# Obara–Saika recurrence for a general kernel: the repulsion variance of H⁻

## Problem

Treat H⁻ nonrelativistically, with a point nucleus of infinite mass at the origin. In terms of the Bohr radius $a_0$ and the hartree $E_h$, the Hamiltonian is $H=h+V$ with

$$h=\sum_{k=1}^{2}\left(-\tfrac12E_ha_0^2\,\nabla_k^2-\frac{E_ha_0}{r_k}\right),\qquad V=\frac{E_ha_0}{r_{12}}.$$

For a real, normalised $\Psi$, the energy variance $\sigma_H^2=\lVert(H-\langle H\rangle)\Psi\rVert^2$ splits into three parts:

$$\sigma_H^2=\sigma_h^2+2\big(\langle h\Psi|V\Psi\rangle-\langle h\rangle\langle V\rangle\big)+\sigma_V^2,\qquad \sigma_V^2=E_h^2a_0^2\big(\langle r_{12}^{-2}\rangle-\langle r_{12}^{-1}\rangle^2\big).$$

This problem concerns the last part, the repulsion variance $\sigma_V^2$, which needs two-electron integrals over $1/r_{12}^2$.

The model basis consists of one s and three p Gaussians on the nucleus,

$$\chi_s=N_se^{-\zeta_sr^2},\qquad \chi_i=N_p\,x_i\,e^{-\zeta_pr^2}\quad(i=x,y,z),$$

where $x_i$ is a Cartesian coordinate, $N_s=(2\zeta_s/\pi)^{3/4}$ and $N_p=2\sqrt{\zeta_p}\,(2\zeta_p/\pi)^{3/4}$. The exponents are assumed parameters: $\zeta_s$ = 0.12 $a_0^{-2}$ and $\zeta_p$ = 0.15 $a_0^{-2}$. Two orthonormal singlet configurations have the spatial parts

$$\Phi_0=\chi_s(1)\chi_s(2),\qquad \Phi_1=\frac1{\sqrt3}\sum_i\chi_i(1)\chi_i(2).$$

**(a)** For a general kernel $g(r_{12})$, reduce the integral over four s Gaussians to one radial integral.

**(b)** Derive the vertical and horizontal recurrences for this kernel.

**(c)** Find the auxiliary functions for $g=1/r_{12}$ and $g=1/r_{12}^2$.

**(d)** Calculate $\sigma_V^2$ for $\Phi_0$ and for the combination of $\Phi_0$ and $\Phi_1$ of lowest energy.

**(e)** Move one copy of $\chi_z$ to $z=+\ell$ and another to $z=-\ell$, with $\ell$ = 2 $a_0$, and call them $\chi_z^+$ and $\chi_z^-$. Calculate the matrix element of $1/r_{12}^2$ between $\Phi_0$ and $\chi_z^+(1)\chi_z^-(2)$.

## Solution

### Conventions

An unnormalised Cartesian Gaussian with centre $\mathbf A$, exponent $\alpha$ and powers $\mathbf a=(a_x,a_y,a_z)$ is

$$\varphi_{\mathbf a}(\mathbf r)=\prod_i(x_i-A_i)^{a_i}\,e^{-\alpha|\mathbf r-\mathbf A|^2}.$$

The functions $\varphi_{\mathbf b},\varphi_{\mathbf c},\varphi_{\mathbf d}$ have centres $\mathbf B,\mathbf C,\mathbf D$ and exponents $\beta,\gamma,\delta$. The symbol $\mathbf 1_i$ denotes one power along axis $i$. Electron 1 stands on the left of an integral and electron 2 on the right:

$$(\mathbf{ab}|g|\mathbf{cd})=\iint\varphi_{\mathbf a}(\mathbf r_1)\varphi_{\mathbf b}(\mathbf r_1)\,g(r_{12})\,\varphi_{\mathbf c}(\mathbf r_2)\varphi_{\mathbf d}(\mathbf r_2)\,d^3r_1\,d^3r_2.$$

We require that $g$ depend on the distance $r_{12}$ alone and that $\int_0^\infty r^2|g(r)|e^{-\epsilon r^2}dr$ be finite for every $\epsilon>0$. Both $1/r$ and $1/r^2$ meet this condition. The abbreviations are

$$p=\alpha+\beta,\quad q=\gamma+\delta,\quad \rho=\frac{pq}{p+q},\quad \mathbf P=\frac{\alpha\mathbf A+\beta\mathbf B}{p},\quad \mathbf Q=\frac{\gamma\mathbf C+\delta\mathbf D}{q},$$

$$\mathbf R=\mathbf P-\mathbf Q,\qquad T=\rho R^2,\qquad K=\exp\left(-\frac{\alpha\beta}{p}|\mathbf A-\mathbf B|^2-\frac{\gamma\delta}{q}|\mathbf C-\mathbf D|^2\right).$$

### (a) The integral over four s functions

By the Gaussian product theorem, the four s functions multiply to $K\exp(-p|\mathbf r_1-\mathbf P|^2-q|\mathbf r_2-\mathbf Q|^2)$. Change variables to $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf X=(p\mathbf r_1+q\mathbf r_2)/(p+q)$, with unit Jacobian. With $\mathbf X_0=(p\mathbf P+q\mathbf Q)/(p+q)$,

$$p|\mathbf r_1-\mathbf P|^2+q|\mathbf r_2-\mathbf Q|^2=(p+q)|\mathbf X-\mathbf X_0|^2+\rho|\mathbf r-\mathbf R|^2.$$

The kernel does not contain $\mathbf X$, so that integration is Gaussian and leaves

$$(\mathbf{00}|g|\mathbf{00})=K\left(\frac{\pi}{p+q}\right)^{3/2}G_0(T),\qquad G_0=\int g(r)\,e^{-\rho|\mathbf r-\mathbf R|^2}d^3r.\tag{1}$$

The integral of $e^{2\rho\,\mathbf r\cdot\mathbf R}$ over the directions of $\mathbf r$ is $\pi(e^{2\rho rR}-e^{-2\rho rR})/(\rho rR)$. Hence

$$G_0(T)=\frac{\pi}{\rho R}\int_0^\infty r\,g(r)\left[e^{-\rho(r-R)^2}-e^{-\rho(r+R)^2}\right]dr.\tag{2}$$

The bracket is odd in $R$, and the condition on $g$ allows its expansion to be integrated term by term. Thus $G_0$ is a power series in $T$, regular at $T=0$. With derivatives taken at fixed $\rho$, define

$$G_m(T)=\left(-\frac{d}{dT}\right)^mG_0(T),\qquad I_m=K\left(\frac{\pi}{p+q}\right)^{3/2}G_m(T).\tag{3}$$

### (b) The recurrences

Write $\mathbf t^{\mathbf a}=\prod_it_i^{a_i}$ and $\mathbf a!=\prod_ia_i!$. All Cartesian Gaussians on $\mathbf A$ follow from one generating function,

$$\sum_{\mathbf a}\frac{\mathbf t^{\mathbf a}}{\mathbf a!}\,\varphi_{\mathbf a}=e^{\mathbf t\cdot(\mathbf r-\mathbf A)}\,\varphi_{\mathbf 0}.$$

Completing the square shows that the extra exponential shifts the product centre:

$$e^{\mathbf t\cdot(\mathbf r_1-\mathbf A)}\,e^{-p|\mathbf r_1-\mathbf P|^2}=e^{\mathbf t\cdot(\mathbf P-\mathbf A)+t^2/4p}\,e^{-p|\mathbf r_1-\mathbf P-\mathbf t/2p|^2}.$$

A second vector $\mathbf u$ does the same for the functions on $\mathbf C$. Equation (1), applied with the shifted centres, then shows that the integrals $(\mathbf{a0}|g|\mathbf{c0})$ are generated by the member $m=0$ of the family

$$\Gamma_m=K\left(\frac{\pi}{p+q}\right)^{3/2}e^{\mathbf t\cdot(\mathbf P-\mathbf A)+t^2/4p+\mathbf u\cdot(\mathbf Q-\mathbf C)+u^2/4q}\;G_m\!\left(\rho\left|\mathbf R+\frac{\mathbf t}{2p}-\frac{\mathbf u}{2q}\right|^2\right).$$

Define the auxiliary integral $[\mathbf a|\mathbf c]^{(m)}$ as the coefficient of $\mathbf t^{\mathbf a}\mathbf u^{\mathbf c}/(\mathbf a!\,\mathbf c!)$ in $\Gamma_m$. Then $[\mathbf a|\mathbf c]^{(0)}=(\mathbf{a0}|g|\mathbf{c0})$ and $[\mathbf 0|\mathbf 0]^{(m)}=I_m$. Since $dG_m/dT=-G_{m+1}$, the chain rule gives

$$\frac{\partial\Gamma_m}{\partial t_i}=\left(P_i-A_i+\frac{t_i}{2p}\right)\Gamma_m-\frac{\rho}{p}\left(R_i+\frac{t_i}{2p}-\frac{u_i}{2q}\right)\Gamma_{m+1}.$$

Now compare coefficients. Differentiation by $t_i$ raises $a_i$ by one, while multiplication by $t_i$ lowers it by one and supplies a factor $a_i$. Using $\rho/(pq)=1/(p+q)$, we obtain the **vertical recurrence**

$$\begin{aligned}[\mathbf a+\mathbf 1_i|\mathbf c]^{(m)}={}&(P_i-A_i)\,[\mathbf a|\mathbf c]^{(m)}-\frac{\rho}{p}R_i\,[\mathbf a|\mathbf c]^{(m+1)}\\&+\frac{a_i}{2p}\left([\mathbf a-\mathbf 1_i|\mathbf c]^{(m)}-\frac{\rho}{p}[\mathbf a-\mathbf 1_i|\mathbf c]^{(m+1)}\right)\\&+\frac{c_i}{2(p+q)}\,[\mathbf a|\mathbf c-\mathbf 1_i]^{(m+1)}.\end{aligned}\tag{4}$$

Terms with a negative power are absent. The relation that raises $\mathbf c$ follows by exchanging the electrons: $\mathbf a\leftrightarrow\mathbf c$, $p\leftrightarrow q$, $\mathbf P-\mathbf A\to\mathbf Q-\mathbf C$ and $\mathbf R\to-\mathbf R$.

The identity $x_i-B_i=(x_i-A_i)+(A_i-B_i)$ inside the integrand gives the **horizontal recurrence**

$$(\mathbf a,\mathbf b+\mathbf 1_i|g|\mathbf{cd})=(\mathbf a+\mathbf 1_i,\mathbf b|g|\mathbf{cd})+(A_i-B_i)\,(\mathbf{ab}|g|\mathbf{cd}),\tag{5}$$

and likewise for $\mathbf d$ with $C_i-D_i$.

No coefficient in (4) or (5) depends on $g$. The Obara–Saika recurrences therefore have the Coulomb form for every admitted kernel, and the kernel enters through the starting values $I_m$.

### (c) The two kernels

For $g=e^{-\omega r^2}$, the integral in (1) is Gaussian:

$$G_0=\left(\frac{\pi}{\rho+\omega}\right)^{3/2}\exp\left(-\frac{\omega T}{\rho+\omega}\right).$$

Both kernels are superpositions of such Gaussians. For $1/r=\pi^{-1/2}\int_0^\infty\omega^{-1/2}e^{-\omega r^2}d\omega$, the substitution $\tau^2=\omega/(\rho+\omega)$ produces the Boys functions $F_m$:

$$G_m=\frac{2\pi}{\rho}F_m(T),\qquad F_m(T)=\int_0^1\tau^{2m}e^{-T\tau^2}d\tau.\tag{6}$$

For $1/r^2=\int_0^\infty e^{-\omega r^2}d\omega$, the substitution $\tau^2=\rho/(\rho+\omega)$ gives

$$G_m=\frac{2\pi^{3/2}}{\sqrt\rho}f_m(T),\qquad f_m(T)=\int_0^1(1-\tau^2)^me^{-T(1-\tau^2)}d\tau.\tag{7}$$

As $\rho$ is an inverse area, $G_m$ is an area in (6) and a length in (7). At $T=0$ the values for $m=0,1,2$ are $F_m=1,\tfrac13,\tfrac15$ and $f_m=1,\tfrac23,\tfrac8{15}$.

Integrating the $\tau$ derivative of $\tau(1-\tau^2)^me^{-T(1-\tau^2)}$ from 0 to 1 relates neighbouring orders. The boundary term is 1 for $m=0$ and vanishes for $m\ge1$, so

$$2Tf_1=(1+2T)f_0-1,\qquad 2Tf_{m+1}=(2m+1+2T)f_m-2mf_{m-1}\quad(m\ge1).\tag{8}$$

### (d) The repulsion variance

**One-centre integrals.** With all centres on the nucleus, $K=1$ and $T=0$, and the first two terms of (4) vanish. By (5), the powers on each electron simply add. Both electrons carry the same pair of exponents in every matrix element between $\Phi_0$ and $\Phi_1$, so $q=p$ and $\rho=p/2$. Labelling the powers by their monomials, (4) gives

$$[z|z]^{(m)}=\frac{I_{m+1}}{4p},\qquad [0|zz]^{(m)}=\frac{I_m-\tfrac12I_{m+1}}{2p},\qquad [xz|xz]^{(0)}=\frac{[z|z]^{(1)}}{4p}=\frac{I_2}{16p^2},$$

$$[zz|zz]^{(0)}=\frac{[0|zz]^{(0)}-\tfrac12[0|zz]^{(1)}}{2p}+\frac{[z|z]^{(1)}}{2p}=\frac{I_0-I_1+\tfrac34I_2}{4p^2}.$$

Let $g_{kl}=\langle\Phi_k|g|\Phi_l\rangle$. Because the three axes are equivalent,

$$g_{00}=N_s^4I_0,\qquad g_{01}=\sqrt3\,N_s^2N_p^2\,[z|z]^{(0)},\qquad g_{11}=N_p^4\big([zz|zz]^{(0)}+2[xz|xz]^{(0)}\big).$$

In these three elements $\rho$ equals $\zeta_s$, $\bar\zeta=(\zeta_s+\zeta_p)/2$ and $\zeta_p$, respectively. Inserting the normalisation constants, with each $G_m$ taken at $T=0$ and at its own $\rho$, gives

$$g_{00}=\left(\frac{\zeta_s}{\pi}\right)^{3/2}G_0,\qquad g_{01}=\frac{\sqrt3}{2}\,\kappa\left(\frac{\bar\zeta}{\pi}\right)^{3/2}G_1,\qquad g_{11}=\left(\frac{\zeta_p}{\pi}\right)^{3/2}\left(G_0-G_1+\tfrac54G_2\right),$$

where $\kappa=(\zeta_p/\bar\zeta)(\zeta_s\zeta_p/\bar\zeta^2)^{3/2}$. Here $\bar\zeta$ = 0.135 $a_0^{-2}$ and $\kappa$ = 1.0906. Call the elements $v_{kl}$ for $1/r_{12}$ and $w_{kl}$ for $1/r_{12}^2$. Equations (6) and (7) give:

| $kl$ | $v_{kl}$ | value in $a_0^{-1}$ | $w_{kl}$ | value in $a_0^{-2}$ |
|---|---|---|---|---|
| 00 | $2\sqrt{\zeta_s/\pi}$ | 0.3909 | $2\zeta_s$ | 0.2400 |
| 01 | $\kappa\sqrt{\bar\zeta/(3\pi)}$ | 0.1305 | $2\kappa\bar\zeta/\sqrt3$ | 0.1700 |
| 11 | $\tfrac{11}{6}\sqrt{\zeta_p/\pi}$ | 0.4006 | $2\zeta_p$ | 0.3000 |

**The state of lowest energy.** Radial Gaussian moments give the one-electron energies, kinetic plus nuclear attraction, of the s and p functions:

$$\varepsilon_s=E_h\left(\tfrac32\zeta_sa_0^2-2a_0\sqrt{2\zeta_s/\pi}\right),\qquad \varepsilon_p=E_h\left(\tfrac52\zeta_pa_0^2-\tfrac43a_0\sqrt{2\zeta_p/\pi}\right).$$

The operator $h$ does not couple $\Phi_0$ to $\Phi_1$, because they differ by orthogonal orbitals for both electrons. The Hamiltonian matrix is therefore

- $H_{00}=2\varepsilon_s+E_ha_0v_{00}$ = -0.3547 $E_h$,
- $H_{11}=2\varepsilon_p+E_ha_0v_{11}$ = 0.3265 $E_h$,
- $H_{01}=E_ha_0v_{01}$ = 0.1305 $E_h$.

Its lower eigenvector is $\Psi=\cos\theta\,\Phi_0-\sin\theta\,\Phi_1$, with $\tan2\theta=2H_{01}/(H_{11}-H_{00})$ and $\theta$ = 0.1830 rad. The eigenvalue is -0.3789 $E_h$. It lies above the hydrogen ground-state energy $-E_h/2$, so this trial function does not establish that the second electron is bound. The variances that follow are those of the model functions.

**The variance.** For either kernel,

$$\langle g\rangle=g_{00}\cos^2\theta+g_{11}\sin^2\theta-g_{01}\sin2\theta.$$

For $\Phi_0$ alone, $\theta=0$ and $\sigma_V^2=2\zeta_s(1-2/\pi)E_h^2a_0^2$. The results are:

| State | $\langle r_{12}^{-1}\rangle$ in $a_0^{-1}$ | $\langle r_{12}^{-2}\rangle$ in $a_0^{-2}$ | $\sigma_V^2$ in $E_h^2$ | $\sigma_V$ in eV |
|---|---|---|---|---|
| $\Phi_0$ | 0.3909 | 0.2400 | **0.0872** | 8.04 |
| $\Psi$ | 0.3445 | 0.1812 | **0.0625** | 6.80 |

Mixing in $\Phi_1$ lowers the mean repulsion by 12 % and its variance by 28 %.

Squaring the $2\times2$ matrix of $V$ would not give this variance. That product inserts the projector $\Pi$ onto $\Phi_0$ and $\Phi_1$ between the two factors of $V$, which leaves

$$\langle V\Psi|\Pi|V\Psi\rangle-\langle V\rangle^2=E_h^2a_0^2\left[\tfrac12(v_{00}-v_{11})\sin2\theta+v_{01}\cos2\theta\right]^2.$$

This equals 0.0144 $E_h^2$, or 23 % of $\sigma_V^2$. The remainder is $\lVert(1-\Pi)V\Psi\rVert^2$, which the integrals over $1/r_{12}^2$ include.

The repulsion variance $\sigma_V^2$ of $\cos\theta\,\Phi_0-\sin\theta\,\Phi_1$ is plotted with its projected counterpart as $\theta$ runs from $0$ (pure $\Phi_0$) to $\pi/2$ (pure $\Phi_1$), at fixed $\zeta_s$ = 0.12 $a_0^{-2}$ and $\zeta_p$ = 0.15 $a_0^{-2}$. The variance is still falling at the angle of lowest energy, $\theta$ = 0.1830 rad, and reaches its minimum only at stronger mixing. The projected value is too small at every angle and vanishes near $\theta=\pi/4$, where the state is an eigenvector of the $2\times2$ matrix of $V$ but not of $V$ itself.

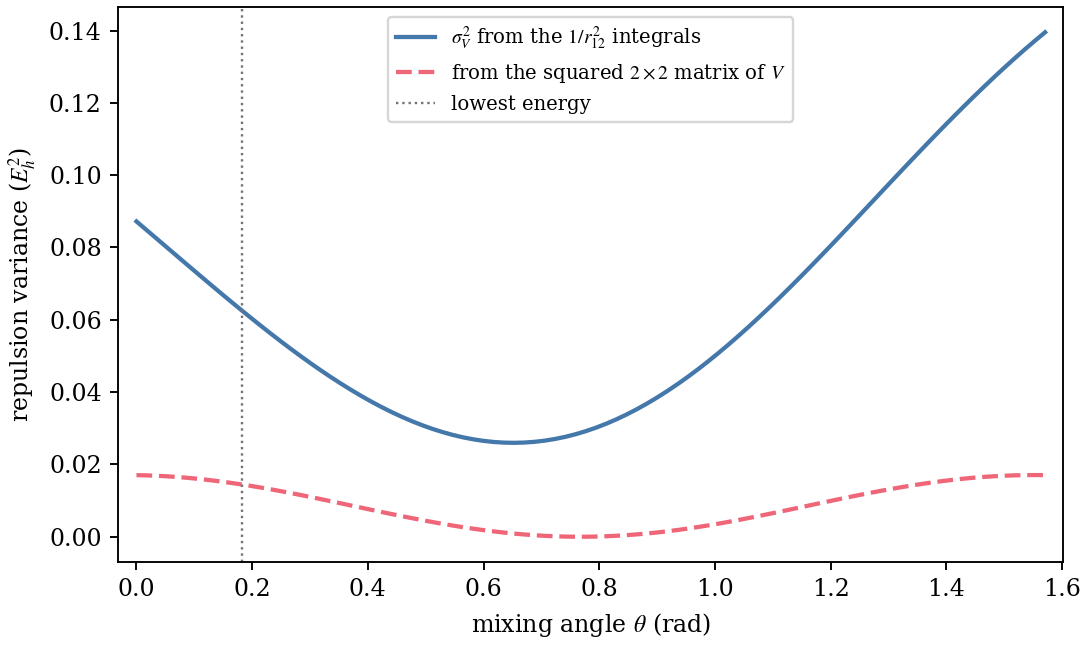

### (e) The displaced functions

Now $\mathbf A=\mathbf C=\mathbf 0$, $\mathbf B=-\mathbf D=\ell\hat{\mathbf z}$, $\alpha=\gamma=\zeta_s$ and $\beta=\delta=\zeta_p$. The pair quantities are

- $p=q=2\bar\zeta$ = 0.270 $a_0^{-2}$ and $\rho=\bar\zeta$,
- $P_z=-Q_z=\zeta_p\ell/p$ = 1.111 $a_0$ and $R_z=2P_z$,
- $T=4\rho P_z^2$ = 0.6667,
- $K=\exp(-2\zeta_s\zeta_p\ell^2/p)$ = 0.5866.

Quadrature of (7) gives $f_0$, equation (8) gives $f_1$ and $f_2$, and (3) gives the starting values:

| $m$ | $f_m(T)$ | $I_m$ in $a_0^4$ |
|---|---|---|
| 0 | 0.65448 | 163.30 |
| 1 | 0.39533 | 98.64 |
| 2 | 0.30312 | 75.63 |

Since $(\rho/p)R_z=P_z$, the vertical recurrence reads

$$[z|0]^{(m)}=-[0|z]^{(m)}=P_z(I_m-I_{m+1}),\qquad [z|z]^{(0)}=\frac{I_1}{4p}-P_z^2(I_0-2I_1+I_2).$$

The values are $[z|0]^{(0)}$ = 71.84 $a_0^5$ and $[z|z]^{(0)}$ = 39.91 $a_0^6$. The horizontal recurrence, with $A_z-B_z=-\ell$ and $C_z-D_z=+\ell$, moves the powers onto the displaced centres:

$$J=(\mathbf 0\,\mathbf 1_z|r_{12}^{-2}|\mathbf 0\,\mathbf 1_z)=[z|z]^{(0)}+2\ell\,[z|0]^{(0)}-\ell^2I_0.$$

This gives $J$ = −325.9 $a_0^6$. With $N_s^2N_p^2$ = 3.739 × 10⁻⁴ $a_0^{-8}$, the required matrix element is

$N_s^2N_p^2J$ = **−0.1218** $a_0^{-2}$.

To check $J$ without the recurrences, use the variables of part (a), in which $(z_1-\ell)(z_2+\ell)=X_z^2-(z/2-\ell)^2$. The Gaussian average of $X_z^2$ is $1/(4p)$, and the kernel cancels the $r^2$ of the volume element. With $z=r\mu$,

$$J=2\pi K\left(\frac{\pi}{2p}\right)^{3/2}\int_0^\infty\!dr\int_{-1}^1\!d\mu\left[\frac1{4p}-\left(\frac{r\mu}{2}-\ell\right)^2\right]e^{-\rho(r^2-2rR_z\mu+R_z^2)}.$$

Numerical integration gives −325.9 $a_0^6$, in agreement with the recurrences.